# The rotationally invariant Liechtenstein functional from Slater integrals

**What is assumed.** The derivation rests on four premises.

1. The correlated shell of an atom consists of $2l+1$ orthonormal orbitals $\varphi_m(\mathbf r)=R(r)Y_{lm}(\hat{\mathbf r})$, with $l\ge1$ and one real radial function for all $m$ and both spins. The harmonics carry the Condon–Shortley phase. These orbitals stay fixed when the energy is varied.
2. The interaction $v(\mathbf r,\mathbf r')$ is real, independent of spin, symmetric in the two electrons, and unchanged when both positions are rotated about the nucleus.
3. The state is a Slater determinant of orthonormal crystal orbitals $\psi_{i\sigma}$, each with a definite spin $\sigma$ along a common axis.
4. The density functional is taken to contain the interaction within the shell as a configuration average, the mean over all determinants of the $\varphi_m$ with given numbers of up and down electrons. This average is the double counting to be subtracted.

One shell is treated, and the corrections of different atoms are added.

**Which index belongs to which electron.** The first and third indices belong to the electron at $\mathbf r$, the second and fourth to the electron at $\mathbf r'$:

$$\langle m_1m_2|V|m_3m_4\rangle=\iint\varphi^*_{m_1}(\mathbf r)\,\varphi^*_{m_2}(\mathbf r')\,v(\mathbf r,\mathbf r')\,\varphi_{m_3}(\mathbf r)\,\varphi_{m_4}(\mathbf r')\,d^3r\,d^3r'.\tag{1}$$

Exchanging the integration variables, or taking the complex conjugate, gives

$$\langle m_1m_2|V|m_3m_4\rangle=\langle m_2m_1|V|m_4m_3\rangle=\langle m_3m_4|V|m_1m_2\rangle^*.\tag{2}$$

## The matrix elements

**How the six-dimensional integral separates.** By premise 2, $v$ depends on $r$, $r'$ and the angle $\gamma$ between the two positions. Expand it in Legendre polynomials and apply the addition theorem:

$$v=\sum_k v_k(r,r')P_k(\cos\gamma),\qquad P_k(\cos\gamma)=\frac{4\pi}{2k+1}\sum_{q=-k}^{k}Y_{kq}(\hat{\mathbf r})\,Y^*_{kq}(\hat{\mathbf r}').$$

For the bare Coulomb interaction, $v_k=(e^2/4\pi\varepsilon_0)\,r_<^k/r_>^{k+1}$, where $r_<$ and $r_>$ are the smaller and the larger radius. Each term of (1) is now a radial integral times two angular integrals. Because all orbitals share one $R$, the radial integral is the same for every set of indices:

$$\langle m_1m_2|V|m_3m_4\rangle=\sum_k a_kF^k,\qquad F^k=\iint r^2R(r)^2\,v_k(r,r')\,r'^2R(r')^2\,dr\,dr',\tag{3}$$

$$a_k=\frac{4\pi}{2k+1}\sum_{q=-k}^{k}\langle m_1|Y_{kq}|m_3\rangle\langle m_2|Y^*_{kq}|m_4\rangle.$$

Here $\langle m|Y_{kq}|m'\rangle=\int Y^*_{lm}Y_{kq}Y_{lm'}\,d\Omega$. The $F^k$ are the Slater integrals, and the superscript is a label.

**Why the sum runs over $k=0,2,\dots,2l$.** Gaunt's formula for the integral of three harmonics reads

$$\langle m|Y_{kq}|m'\rangle=\sqrt{\frac{2k+1}{4\pi}}\;c^k(m,m')\,\delta_{q,m-m'},$$

$$c^k(m,m')=(-1)^m(2l+1)\begin{pmatrix}l&k&l\\0&0&0\end{pmatrix}\begin{pmatrix}l&k&l\\-m&m-m'&m'\end{pmatrix}.\tag{4}$$

The first $3j$ symbol vanishes for odd $k$ by parity and for $k>2l$ by the triangle rule. The series therefore terminates, and $l+1$ Slater integrals fix all $(2l+1)^4$ matrix elements.

**What becomes of the sum over $q$.** The second factor in $a_k$ is the complex conjugate of $\langle m_4|Y_{kq}|m_2\rangle$, which is real by (4). The two factors require $q=m_1-m_3$ and $q=m_4-m_2$, so

$$a_k=\delta_{m_1+m_2,\,m_3+m_4}\;c^k(m_1,m_3)\,c^k(m_4,m_2).\tag{5}$$

The reversed order in the last factor matters, because $c^k(m',m)=(-1)^{m-m'}c^k(m,m')$. Since $c^0(m,m')=\delta_{mm'}$, the monopole coefficient is $a_0=\delta_{m_1m_3}\delta_{m_2m_4}$.

## The Hartree–Fock energy

**Which way round the occupation matrix is defined.** Let $\hat c^\dagger_{m\sigma}$ create an electron in $\varphi_m$ with spin $\sigma$, and set

$$n^\sigma_{m_1m_2}=\langle\hat c^\dagger_{m_1\sigma}\hat c_{m_2\sigma}\rangle=\sum_{i\ \mathrm{occ}}\langle\psi_{i\sigma}|\varphi_{m_1}\rangle\langle\varphi_{m_2}|\psi_{i\sigma}\rangle.\tag{6}$$

This Hermitian matrix is the transpose of the matrix, within the shell, of the projector onto the occupied orbitals. Its eigenvalues therefore lie between 0 and 1. They can be fractional for a single determinant, because a crystal orbital can lie partly outside the shell. Write $N^\sigma=\operatorname{Tr}n^\sigma$ and $N=N^\uparrow+N^\downarrow$.

**Where the exchange term gets its indices.** With the indices named to suit (6), the interaction within the shell is

$$\hat H=\frac12\sum_{\{m\}}\sum_{\sigma\sigma'}\langle m_1m_3|V|m_2m_4\rangle\,\hat c^\dagger_{m_1\sigma}\hat c^\dagger_{m_3\sigma'}\hat c_{m_4\sigma'}\hat c_{m_2\sigma}.$$

Expand each operator in a complete set of crystal orbitals that includes the occupied ones. In a determinant, the two electrons removed must be put back into the same two orbitals. They can return in the same order, or interchanged at the cost of one anticommutation. This is Wick's theorem:

$$\langle\hat c^\dagger_{m_1\sigma}\hat c^\dagger_{m_3\sigma'}\hat c_{m_4\sigma'}\hat c_{m_2\sigma}\rangle=n^\sigma_{m_1m_2}n^{\sigma'}_{m_3m_4}-\delta_{\sigma\sigma'}\,n^\sigma_{m_1m_4}n^\sigma_{m_3m_2}.$$

The factor $\delta_{\sigma\sigma'}$ comes from premise 3, under which $\langle\hat c^\dagger_{m\uparrow}\hat c_{m'\downarrow}\rangle=0$. Renaming $m_2\leftrightarrow m_4$ in the second term moves the interchange from the occupations to the matrix element:

$$E_{\rm HF}=\frac12\sum_{\{m\}}\sum_{\sigma\sigma'}\Big[\langle m_1m_3|V|m_2m_4\rangle-\delta_{\sigma\sigma'}\langle m_1m_3|V|m_4m_2\rangle\Big]n^\sigma_{m_1m_2}n^{\sigma'}_{m_3m_4}.\tag{7}$$

**Why no terms have to be excluded from the sum.** For a single occupied orbital, (6) is a product of two factors, so $n_{m_1m_2}n_{m_3m_4}=n_{m_1m_4}n_{m_3m_2}$. The direct and exchange terms then cancel, and the electron does not interact with itself.

## Two different invariances

**A change of basis transforms both $V$ and $n$.** Take any unitary matrix $S$ and new orbitals $\varphi'_\alpha=\sum_m\varphi_mS_{m\alpha}$. Equations (1) and (6) give

$$\langle\alpha\beta|V'|\mu\nu\rangle=\sum_{\{m\}}S^*_{m_1\alpha}S^*_{m_2\beta}S_{m_3\mu}S_{m_4\nu}\langle m_1m_2|V|m_3m_4\rangle,\qquad n'^\sigma=S^{\mathsf T}n^\sigma S^*.$$

In both terms of (7), each bra index of $V$ is summed against a first index of $n$, and each ket index against a second index. Each of the four sums thus contains one $S$ and one $S^*$, and collapses through $\sum_\alpha S^*_{m\alpha}S_{m'\alpha}=\delta_{mm'}$. Hence

$$E_{\rm HF}[V',n']=E_{\rm HF}[V,n].\tag{8}$$

Equation (7) therefore holds in real cubic harmonics too, provided the matrix elements (3) are transformed together with $n$.

**A rotation of the state transforms $n$ and leaves $V$ fixed.** A spatial rotation $\mathcal R$ about the nucleus maps the shell onto itself through the unitary Wigner matrix $D$:

$$\varphi_m(\mathcal R^{-1}\mathbf r)=\sum_{m'}\varphi_{m'}(\mathbf r)D_{m'm}.$$

By (6), rotating all occupied orbitals turns $n$ into $D^*nD^{\mathsf T}$. Now apply (8) to the rotated state with $S=D$. The occupation matrix returns to $D^{\mathsf T}D^*nD^{\mathsf T}D^*=n$. The new matrix elements are the integrals (1) over rotated orbitals. The substitution $\mathbf r\to\mathcal R\mathbf r$, $\mathbf r'\to\mathcal R\mathbf r'$ has unit Jacobian and leaves $v$ unchanged by premise 2, so $V'=V$. Therefore

$$E_{\rm HF}[V,D^*nD^{\mathsf T}]=E_{\rm HF}[V,n].\tag{9}$$

Equation (8) needed unitarity alone, whereas (9) also needed the isotropy of the interaction. It does not extend to an arbitrary unitary transformation of $n$ at fixed $V$, as the $d^7$ ion below shows.

## From Slater integrals to $U$ and $J$

**Two sum rules define the parameters.** First sum the direct element over the orbital of one electron. Since $\sum_m|Y_{lm}|^2=(2l+1)/4\pi$ is isotropic, its integral with $Y^*_{kq}$ vanishes for $k>0$, and

$$\sum_{m_3}\langle m_1m_3|V|m_2m_3\rangle=(2l+1)\,U\,\delta_{m_1m_2},\qquad U\equiv F^0.\tag{10}$$

In the corresponding exchange sum, (5) forces $m_1=m_2$ and leaves $\sum_{m_3}[c^k(m_1,m_3)]^2$. By the orthogonality of the $3j$ symbols, the squares of the second symbol in (4) add up to $1/(2l+1)$. Separating the term $k=0$, which gives $F^0$, we obtain

$$\sum_{m_3}\langle m_1m_3|V|m_3m_2\rangle=(U+2lJ)\,\delta_{m_1m_2},\qquad J\equiv\frac{2l+1}{2l}\sum_{k\ge2}\begin{pmatrix}l&k&l\\0&0&0\end{pmatrix}^2F^k.\tag{11}$$

For $l=2$ both squared symbols equal $2/35$, so $J=(F^2+F^4)/14$. The pair $U$, $J$ thus fixes two combinations of three integrals, and the ratio $F^4/F^2$ is needed as well to determine the functional of a $d$ shell.

**Why a parallel pair costs $U-J$ on average.** Define the direct and exchange integrals of two orbitals, and evaluate them with (5):

$$U_{mm'}=\langle mm'|V|mm'\rangle=\sum_kF^kc^k(m,m)\,c^k(m',m'),$$

$$J_{mm'}=\langle mm'|V|m'm\rangle=\sum_kF^k[c^k(m,m')]^2.$$

For a determinant of the $\varphi_m$, the matrix $n^\sigma$ is diagonal with entries 0 and 1, and (7) becomes a sum over pairs of electrons. An antiparallel pair contributes $U_{mm'}$, whose mean is $U$ by (10). A parallel pair contributes $K_{mm'}=U_{mm'}-J_{mm'}$, with $K_{mm}=0$. Subtracting (11) from (10) gives

$$\sum_{m'}K_{mm'}=2l\,(U-J).$$

Each orbital has $2l$ partners of the same spin, so the mean for a parallel pair is $U-J$.

**What is subtracted.** In the average of premise 4, all orbital pairs of a given spin type occur equally often. There are $N^\uparrow N^\downarrow$ antiparallel pairs and $\sum_\sigma N^\sigma(N^\sigma-1)/2$ parallel ones. Multiplying these counts by the mean pair energies gives

$$E_{\rm dc}=\frac U2N(N-1)-\frac J2\sum_\sigma N^\sigma(N^\sigma-1).\tag{12}$$

By convention the same polynomial is used for fractional $N^\sigma$. The Liechtenstein functional is then

$$\boxed{E_{\rm DFT+U}=E_{\rm DFT}+E_U,\qquad E_U=E_{\rm HF}-E_{\rm dc},}\tag{13}$$

where $E_{\rm DFT}$ is the energy of the underlying density functional and $E_{\rm HF}$ is (7) with the elements (3). Since $E_{\rm dc}$ depends on traces alone, $E_U$ inherits both invariances (8) and (9).

**Where the dependence on orbital shape resides.** If all $F^k$ with $k\ge2$ are set to zero, then $J=0$ and (7) reduces to $\tfrac U2[N^2-\sum_\sigma\operatorname{Tr}(n^\sigma n^\sigma)]$. In that case

$$E_U=\frac U2\sum_\sigma\operatorname{Tr}(n^\sigma-n^\sigma n^\sigma),$$

which is fixed by the eigenvalues of $n^\sigma$. Any difference in $E_U$ between matrices with equal eigenvalues therefore comes from the higher Slater integrals.

## The potential

**Where the factor one half goes.** Regard $E_U$ as a polynomial in the entries of $n^\sigma$. A given entry appears in (7) once as the first factor and once as the second. The first equality in (2) makes the two contributions equal, which cancels the $1/2$. Including the derivative of (12),

$$\begin{aligned}w^\sigma_{m_1m_2}\equiv\frac{\partial E_U}{\partial n^\sigma_{m_1m_2}}={}&\sum_{m_3m_4}\Big[\langle m_1m_3|V|m_2m_4\rangle\big(n^\uparrow+n^\downarrow\big)_{m_3m_4}-\langle m_1m_3|V|m_4m_2\rangle\,n^\sigma_{m_3m_4}\Big]\\&-\Big[U\big(N-\tfrac12\big)-J\big(N^\sigma-\tfrac12\big)\Big]\delta_{m_1m_2}.\end{aligned}\tag{14}$$

This matrix is Hermitian by (2) and the hermiticity of $n^\sigma$.

**Why this derivative is the operator in the Kohn–Sham equation.** Varying (6) with respect to $\langle\psi_{i\sigma}|$ gives $|\varphi_{m_1}\rangle\langle\varphi_{m_2}|\psi_{i\sigma}\rangle$. By the chain rule,

$$\frac{\delta E_U}{\delta\langle\psi_{i\sigma}|}=\hat w^\sigma|\psi_{i\sigma}\rangle,\qquad\hat w^\sigma=\sum_{m_1m_2}|\varphi_{m_1}\rangle\,w^\sigma_{m_1m_2}\,\langle\varphi_{m_2}|.$$

The operator $\hat w^\sigma$ is added to the Kohn–Sham Hamiltonian. The index order in (6) is what makes $w^\sigma$, rather than its transpose, the matrix of this operator.

## Illustration: a model of the high-spin $d^7$ ion in CoO

**The angular input.** For $l=2$ and $|m|=0,1,2$, equation (4) gives $7c^2(m,m)=2,1,-2$ and $21c^4(m,m)=6,-4,1$. Introduce

$$f_2=\frac{F^2}{49},\qquad f_4=\frac{F^4}{441},\qquad B=f_2-5f_4,$$

so that $J=(7f_2+63f_4)/2$. The off-diagonal coefficients and the resulting pair energies are:

| $(m,m')$ | $[7c^2(m,m')]^2$ | $[21c^4(m,m')]^2$ | $K_{mm'}-(U-J)$ |
|---|---|---|---|
| $(2,1)$ | 6 | 5 | $-9B/2$ |
| $(2,0)$ | 4 | 15 | $-9B/2$ |
| $(2,-1)$ | 0 | 35 | $3B/2$ |
| $(2,-2)$ | 0 | 70 | $15B/2$ |
| $(1,0)$ | 1 | 30 | $9B/2$ |
| $(1,-1)$ | 6 | 40 | $-3B/2$ |

For example, $K_{1,-1}=U+(f_2+16f_4)-(6f_2+40f_4)=U-J-3B/2$. The remaining pairs follow from $K_{mm'}=K_{m'm}=K_{-m,-m'}$.

**The radial input.** Assume the normalised radial density $r^2R^2=(2\zeta)^7r^6e^{-2\zeta r}/6!$, with an assumed exponent $\zeta$ = 5 Å⁻¹. In (3), the region $r'<r$ gives half the integral. There put $r'=tr$, integrate over $r$, and substitute $u=t/(1+t)$. For the bare interaction and $k=0,2,4$, this yields

$$F^k_{\rm bare}=\frac{e^2\zeta}{4\pi\varepsilon_0}\;4\binom{12}{6}\int_0^{1/2}u^{6+k}(1-u)^{5-k}\,du.$$

The values are $F^0_{\rm bare}$ = 18.6 eV, $F^2$ = 9.81 eV and $F^4$ = 6.40 eV. Assume further that screening divides $v_0$ by the high-frequency dielectric constant of CoO, $\varepsilon_\infty$ = 5.3 (compiled value, Liu 2019), and leaves $v_2$ and $v_4$ bare. This interaction satisfies premise 2 and gives $U$ = 3.51 eV, $J$ = 1.16 eV and $B$ = 0.128 eV. These numbers and those below belong to the model.

**What the full majority shell contributes.** Take $n^\uparrow$ to be the unit matrix and $N^\downarrow=2$. The ten majority pairs contribute $10(U-J)$ to (7). By (10), the antiparallel pairs contribute $5UN^\downarrow=10U$, whatever the form of $n^\downarrow$. Equation (12) gives $E_{\rm dc}=21U-11J$. With $E_{\downarrow\downarrow}$ the minority–minority part of (7), what remains is

$$E_U=E_{\downarrow\downarrow}-(U-J).$$

Let the minority electrons occupy $d_{xz}$ and $d_{yz}$, with the axes along the cube edges. These two orbitals span the same space as $m=\pm1$, so $n^\downarrow$ is diagonal and $E_{\downarrow\downarrow}=K_{1,-1}$. Hence $E_U=-3B/2$ = −0.192 eV.

**The off-diagonal elements keep the energy invariant.** A quarter turn about $x$ carries the occupied pair into $d_{xy}\propto Y_{22}-Y_{2,-2}$ and $d_{yz}\propto Y_{21}+Y_{2,-1}$. Now $n^\downarrow$ has diagonal entries $1/2$ at $m=\pm1,\pm2$, together with

$$n^\downarrow_{2,-2}=n^\downarrow_{-2,2}=-\tfrac12,\qquad n^\downarrow_{1,-1}=n^\downarrow_{-1,1}=\tfrac12.$$

The diagonal entries give six pairs of weight $1/4$, whose entries in the last column of the table add to zero. They contribute $3(U-J)/2$ to $E_{\downarrow\downarrow}$, and alone would give $E_U=(U-J)/2$ = 1.17 eV. By the selection rule in (5), each off-diagonal entry $n^\downarrow_{m,-m}$ pairs with $n^\downarrow_{-m,m}$, which adds

$$-\tfrac14\big(K_{2,-2}+K_{1,-1}\big)=-\tfrac12(U-J)-\tfrac32B.$$

The total is again $E_U=-3B/2$, as (9) requires.

**Equal eigenvalues do not imply equal energies.** Move the minority electrons to $m=\pm2$, that is, to $d_{xy}$ and $d_{x^2-y^2}$. The new $n^\downarrow$ follows from the original one by a permutation of orbitals, which is unitary. Yet $E_U=15B/2$ = 0.958 eV, higher by $9B$ = 1.15 eV. By (9), no spatial rotation connects the two states.

The difference between a spatial rotation and a general unitary transformation of $n^\downarrow$ shows in the plot, which follows $E_U$ from the $d_{xz}d_{yz}$ state at fixed $U-J$ = 2.35 eV and $B$ = 0.128 eV. When the state is rotated by $\theta$ about $x$, the energy stays at $-3B/2$, whereas the diagonal entries of the rotated $n^\downarrow$ alone give a spurious dependence on the angle. When the occupied orbitals are instead mixed into $\cos\theta\,\varphi_{\pm1}\pm\sin\theta\,\varphi_{\pm2}$, the eigenvalues of $n^\downarrow$ again stay fixed, but $E_U$ rises by $9B$ = 1.15 eV.

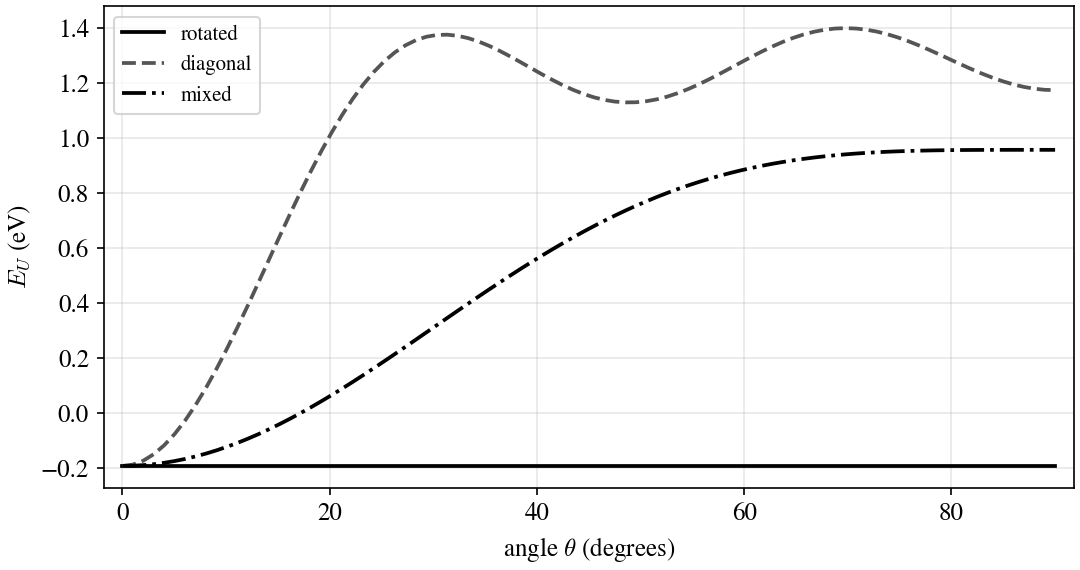

**The potential of the $d_{xz}d_{yz}$ state.** For diagonal occupations, (5) makes (14) diagonal as well. The sum rules give

$$w^\uparrow_{mm}=4(U-J)+2U_{m,1}-\tfrac12(13U-9J)=-\tfrac12(U-J)+2(U_{m,1}-U),$$

$$w^\downarrow_{mm}=5U+K_{m,1}+K_{m,-1}-\tfrac12(13U-3J)=K_{m,1}+K_{m,-1}-\tfrac32(U-J).$$

| Orbitals | $w^\uparrow$ | Value (eV) | $w^\downarrow$ | Value (eV) |
|---|---|---|---|---|
| $d_{z^2}$ ($m=0$) | $-\tfrac12(U-J)+4f_2-48f_4$ | -1.07 | $\tfrac12(U-J)+9B$ | 2.32 |
| $d_{xz},d_{yz}$ ($m=\pm1$) | $-\tfrac12(U-J)+2f_2+32f_4$ | -0.31 | $-\tfrac12(U-J)-\tfrac32B$ | -1.37 |
| $d_{xy},d_{x^2-y^2}$ ($m=\pm2$) | $-\tfrac12(U-J)-4f_2-8f_4$ | -2.09 | $\tfrac12(U-J)-3B$ | 0.79 |

In this model the potential lowers all seven occupied spin orbitals and raises the three empty ones. It shifts the empty minority $d_{xy}$ orbital relative to the occupied minority $d_{xz}$ and $d_{yz}$ orbitals by $U-J-3B/2$ = 2.16 eV.